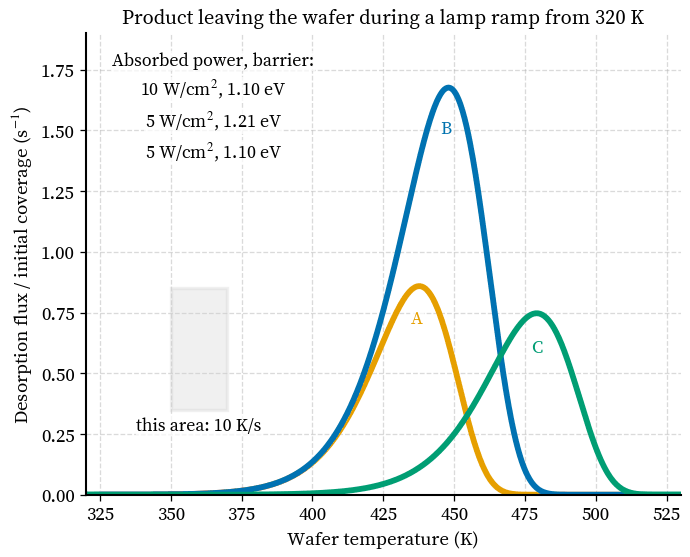

The curves show a product leaving a silicon wafer while lamps heat it. They are calculated for a 775 µm wafer with a model product whose barriers are round numbers, not those of a named compound. In a laboratory, a molecule counter and a thermometer could record such curves. You will use them to find something usually measured with a calorimeter: the heat capacity of silicon.

**Step 1. Multiply the axes**

Before looking at any peak, ask what an area means here. The horizontal axis is in K and the vertical axis in s⁻¹, so an area is in K/s, a heating rate. The grey box is the scale: 20 K wide and 0.50 s⁻¹ high, it stands for 10 K/s.

To see whose heating rate it is, let $f$ be the plotted flux, $T$ the temperature and $t$ the time. Then

$$\int f\,dT=\int f\,\frac{dT}{dt}\,dt .$$

Each curve returns to zero because the product has run out, so $\int f\,dt=1$. The area is therefore the average heating rate, weighted towards the moments when most product is leaving. All three curves release the same fraction of their product, namely all of it. A larger area means that the wafer was heating faster.

**Step 2. Use the left flanks to sort the curves**

The conditions are listed at the upper left, but not in the order of the letters. Follow the curves upwards from 375 K. Two of them run together until past 400 K. In this region hardly any product has left, so the flux equals the desorption rate constant, which depends on temperature and barrier but not on lamp power. A shared flank means a shared barrier.

Those two curves must be the pair with 1.10 eV. They separate when the more slowly heated wafer, having spent longer at each temperature, starts to run short of product. Their areas tell you which one had 10 W/cm². The remaining curve has the higher barrier.

**Step 3. Measure an area**

Read curve A at the vertical grid lines, which are 25 K apart. I get about 0.02 at 375 K, 0.13 at 400 K, 0.63 at 425 K and 0.54 at 450 K, and practically nothing at 475 K. Since the curve is near zero at both ends, the trapezoidal rule reduces to the sum of the heights times the spacing:

$$(0.02+0.13+0.63+0.54)\ \text{s}^{-1}\times 25\ \text{K}=33\ \text{K/s}.$$

As a check, the area under A should hold a little more than three grey boxes. An error of 0.02 s⁻¹ in the sum shifts the result by only 0.5 K/s.

**Step 4. Turn the heating rate into a heat capacity**

Curve A belongs to 5 W/cm² of absorbed power. Not all of this warms the wafer, because a hot wafer radiates. The calculation treats both faces as black, with surroundings at 300 K. Near 435 K the net loss is then about 0.3 W/cm², which leaves 4.7 W/cm². The heat capacity per area of wafer is the net power divided by the heating rate:

$$\frac{4.7\ \text{W/cm}^2}{33\ \text{K/s}}=0.142\ \text{J/(cm}^2\,\text{K)}.$$

Below each square centimetre of surface lie $3.87\times10^{21}$ silicon atoms. Dividing by this number and by Boltzmann's constant $k_B$ gives about $2.7\,k_B$ per atom.

Classical physics predicts $3\,k_B$ for a crystal of harmonic oscillators. With that value the wafer would warm at only 29.3 K/s, and the area under A would be smaller by about a third of a grey box. The difference is large enough to find with a ruler. It arises because silicon's stiffest vibrations have energy steps too large to be fully excited at these temperatures. A curve of molecules leaving the *surface* thus carries a trace of quantum mechanics from the *bulk*.

Here the heat capacity was an input to the calculation, taken from the Debye model, so you have recovered it rather than discovered it. In a laboratory you would log count rate and wafer temperature against time, and the temperature log would give the heating rate directly. The area recovers that rate from a plot like this one, which has no time axis but whose flux is scaled to the total product.

**Step 5. Test the method on B**

Add up the heights of curve B at the five grid lines from 375 to 475 K and multiply by 25 K. The net power is now about 9.6 W/cm². Divide it by your area.

The peak is much taller than that of A and lies about 10 K higher, yet your heat capacity should agree with the one from A to within a few per cent. B is also the better curve for this purpose. Radiation takes a smaller share of its power, so a poorly known emissivity does less harm.

**Step 6. Separate position from area**

Now compare A with C. The higher barrier moves the peak by some 40 K, but the area shrinks only slightly. The barrier acts on the area indirectly, by choosing the temperature range over which the heating rate is averaged. In C's hotter range the wafer radiates more and its heat capacity is larger. Both slow the heating, and the area alone gives only their combined effect.